# Upper bound on the drive gain of a saddle-fin channel

**Claim.** A recessed channel has two vertical legs of length $d$ and gated width $W$, in series with a bottom of length $L_b$. A saddle fin of height $H$ widens the gated bottom from $W$ to $W+2H$. In the linear region the current rises by

$$G=\frac{2d+L_b}{2d+L_b\,\dfrac{W}{W+2H}}<1+\frac{L_b}{2d}$$

for every finite $H$. The legs set the ceiling.

## Premises and conventions

- n-channel transistor; source at $0$, drain at $V_D>0$; current $I$ counted positive from drain to source.
- The inversion layer is a thin sheet with mobility $\mu$, gate capacitance per area $C$ and overdrive $V_{ov}=V_G-V_T$, equal on all faces.
- Linear region: first order in $V_D$. The sheet conductance is then $g=\mu C V_{ov}$, and the sheet resistance is $R_s=1/g$.
- The plain recess and the saddle fin share $d$, $L_b$, $W$, $g$ and $V_D$. Contact resistance is set to zero.
- Smallest model: each of the two lines where a leg meets the bottom is an equipotential across the full gated width. Each line is then one node.

## Three conductors, two unknowns

The chain is source – node 1 – node 2 – drain. A strip of width $w$ and length $\ell$ has conductance $gw/\ell$, so

$$g_v=\frac{gW}{d},\qquad g_b=\frac{g\,w_b}{L_b},$$

with $w_b=W$ for the plain recess and $w_b=W+2H$ for the saddle fin. The two side faces and the top face of the fin lie in parallel between the same nodes, so their widths add.

Current balance at the nodes:

$$\begin{pmatrix} g_v+g_b & -g_b\\ -g_b & g_v+g_b\end{pmatrix}\begin{pmatrix}V_1\\V_2\end{pmatrix}=\begin{pmatrix}0\\ g_vV_D\end{pmatrix}.$$

The sum of the rows gives $V_1+V_2=V_D$. Their difference gives $(g_v+2g_b)(V_2-V_1)=g_vV_D$. Hence

$$V_1=\frac{g_b}{g_v+2g_b}V_D,\qquad V_2=\frac{g_v+g_b}{g_v+2g_b}V_D,$$

$$I=g_vV_1=\frac{g_vg_b}{g_v+2g_b}V_D=\frac{gV_D}{2d/W+L_b/w_b}.$$

Dividing the saddle-fin current by the plain-recess current cancels $gV_D$ and gives the stated $G$.

## The ceiling in two ratios

Set $\lambda=L_b/(2d)$ and $\eta=2H/W$. Then

$$G=\frac{(1+\lambda)(1+\eta)}{1+\lambda+\eta},\qquad G-1=\frac{\lambda\eta}{1+\lambda+\eta}.$$

The distance to the ceiling is

$$1+\lambda-G=\frac{\lambda(1+\lambda)}{1+\lambda+\eta}>0.$$

It vanishes as $\eta\to\infty$, so $1+\lambda$ is the least upper bound and no finite fin reaches it.

The formula is symmetric in $\lambda$ and $\eta$. A second bound follows at once:

$$G<1+\eta=1+\frac{2H}{W}.$$

The first bound comes from the legs, the second from the widening of the bottom.

The share of the available gain that a fin realises is

$$f=\frac{G-1}{\lambda}=\frac{\eta}{1+\lambda+\eta}.$$

Half of it is reached at $\eta=1+\lambda$, that is, at $H_{1/2}=\tfrac12W(1+\lambda)$.

## Numbers

Model cell: bottom length $L_b$ = 80 nm and saddle height $H$ = 30 nm, with assumed width $W$ = 70 nm, assumed leg length $d$ = 120 nm and assumed sheet resistance $R_s$ = 5000 Ω. The drain bias is 50 mV.

| Quantity | Plain recess | Saddle fin |
|---|---|---|
| $V_1$ (mV) | 18.8 | 21.2 |
| $V_2$ (mV) | 31.2 | 28.8 |
| Drop along bottom (mV) | 12.5 | 7.61 |
| Channel resistance (kΩ) | 22.9 | 20.2 |
| Current (A) | 2.19 × 10⁻⁶ | 2.47 × 10⁻⁶ |

The gain is $G$ = 1.130; the ceiling is 1.333. The fin realises a share $f$ = 0.391 of the available gain. The two legs alone have 17.1 kΩ, which is the limit of the channel resistance for $H\to\infty$.

Taller fins on the same cell:

| $H$ (nm) | $G$ | Ceiling minus $G$ |
|---|---|---|
| 30 | 1.130 | 0.203 |
| 60 | 1.188 | 0.146 |
| 120 | 1.240 | 0.0933 |
| 480 | 1.304 | 0.0295 |

Half of the available gain needs $H_{1/2}$ = 46.7 nm.

The distance to the ceiling, $1+\lambda-G$, shrinks as the fin grows but stays positive: the figure shows this through $G$ against $H$ at fixed $L_b$ = 80 nm, $W$ = 70 nm and $d$ = 120 nm. The curve climbs steeply up to the marked height $H_{1/2}$, then flattens and remains below the ceiling line.

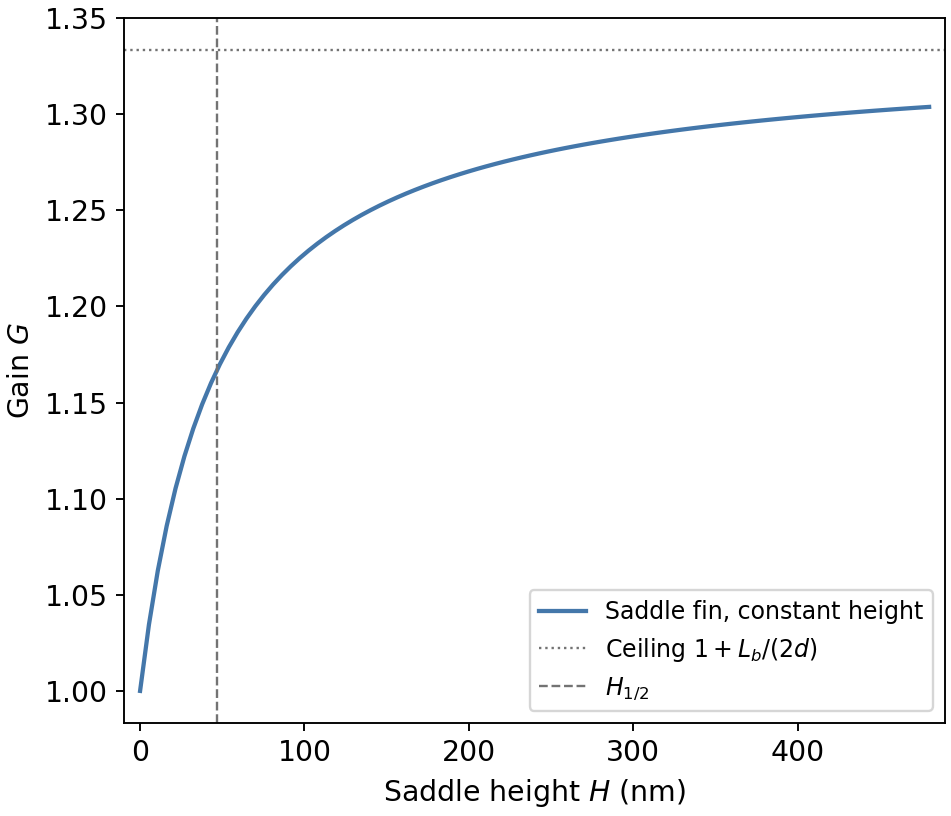

## General statement

Now drop the equipotential lines, let the gated width of the bottom be any finite positive function $w(s)$ of the position $s$ along the channel, and allow $0<V_D<V_{ov}$. Keep the thin sheet, constant $\mu$, uniform $C$ and $V_T$, and the gradual-channel charge $C(V_{ov}-V)$ at channel potential $V$. Unfold the sheet into a plane.

**Step 1: a linear problem.** With

$$U=V_{ov}V-\tfrac12V^2,\qquad \kappa=\mu C,$$

the sheet current density is $\mathbf J=-\kappa(V_{ov}-V)\nabla V=-\kappa\nabla U$. In the steady state $\nabla\cdot\mathbf J=0$. No current crosses the free edges. The source has $U=0$, the drain $U=U_D=V_{ov}V_D-\tfrac12V_D^2$.

**Step 2: resistance as a number of squares.** Define $N=\kappa U_D/I$. Since $J^2=-\kappa\,\mathbf J\cdot\nabla U=-\kappa\nabla\cdot(U\mathbf J)$, the divergence theorem leaves the drain term:

$$\int J^2\,dA=\kappa U_DI\quad\Rightarrow\quad N=\frac{1}{I^2}\int J^2\,dA.$$

**Step 3: a lower bound on $N$.** The full current $I$ crosses each section of width $w(s)$. The Cauchy–Schwarz inequality gives

$$I^2=\Big(\int J_s\,dy\Big)^2\le w(s)\int J_s^2\,dy\le w(s)\int J^2\,dy .$$

Integrating along $s$, with $w=W$ on the legs,

$$N\ge\frac{2d}{W}+\int_0^{L_b}\frac{ds}{w(s)}>\frac{2d}{W}.$$

As an instance of the inequality, the profile $J_s=(I/w)\,[1+a\cos(2\pi y/w)]$ carries the same current as the uniform one and multiplies $\int J_s^2\,dy$ by $1+a^2/2$.

**Step 4: the gain.** The plain recess is a uniform strip with $N_0=(2d+L_b)/W$. At equal bias

$$G=\frac{N_0}{N}\le\frac{2d+L_b}{2d+\displaystyle\int_0^{L_b}\frac{W}{w(s)}\,ds}<1+\frac{L_b}{2d}.$$

## Model against general statement

**Constant height.** For $w=W+2H$ the middle expression is the gain of the three-conductor model. The equipotential lines make the flow uniform in each strip, and the inequality of step 3 becomes an equality. Without these lines, current must spread sideways from the legs into the side faces, and the model value of $G$ remains an upper bound.

**Varying height.** The middle expression depends on the profile through the harmonic mean width $\bar w$, defined by

$$\frac{1}{\bar w}=\frac{1}{L_b}\int_0^{L_b}\frac{ds}{w(s)}.$$

Three conductors with $w_b=\bar w$ reproduce it. Take an arched saddle of local height $4H\,(s/L_b)(1-s/L_b)$, with peak $H$. The substitution $u=2s/L_b-1$ gives

$$\frac{W}{\bar w}=\int_0^1\frac{du}{1+\eta-\eta u^2}=\frac{1}{\sqrt{\eta(1+\eta)}}\,\operatorname{artanh}\sqrt{\frac{\eta}{1+\eta}} .$$

For the model cell $W/\bar w$ = 0.656, and the upper bound for this profile is 1.094. It lies below the value 1.130 for constant height, because the arch is nowhere wider than $W+2H$.

**Finite drain bias.** In the three-conductor model each strip carries $\kappa(w/\ell)\,\Delta U$. The node equations keep their form with $V$ replaced by $U$ and $g$ by $\kappa$, so $G$ does not depend on $V_D$. The node potential follows from

$$V_1=V_{ov}-\sqrt{V_{ov}^2-2U_1},\qquad U_1=\frac{g_b}{g_v+2g_b}U_D .$$

With an assumed overdrive of 1 V and $V_D$ = 0.5 V, $V_1$ is 0.152 V in the plain recess and 0.174 V in the saddle fin. The current ratio is 1.130, equal to the linear-region gain.

## Problems

**1. Height for a target gain.** Find $H$ for a gain $G_t$ on the model cell.

*Solution.* Solving $G_t-1=\lambda\eta/(1+\lambda+\eta)$ for $\eta$ gives

$$H=\frac W2\,\frac{(G_t-1)(1+\lambda)}{1+\lambda-G_t}.$$

For $G_t$ = 1.2 the height is 70 nm. For $G_t$ = 1.4 the denominator is negative: the target lies above the ceiling, and no fin height meets it.

**2. Return on extra height.** How does the slope of $G$ with $H$ change as the fin grows?

*Solution.* Differentiation gives

$$\frac{dG}{dH}=\frac2W\,\frac{\lambda(1+\lambda)}{(1+\lambda+\eta)^2}.$$

The slope is positive and falls with $\eta$. At $H$ = 30 nm it is a fraction 0.371 of its value at $H=0$.

**3. Unequal legs.** Let the legs have lengths $d_1$ and $d_2$. What replaces the ceiling?

*Solution.* The chain current is $I=V_D/(1/g_1+1/g_b+1/g_2)$ with $g_i=gW/d_i$. The leg lengths enter through their sum, so

$$G<1+\frac{L_b}{d_1+d_2}.$$

Moving the bottom towards one contact at fixed $d_1+d_2$ shifts the node potentials and leaves the gain unchanged.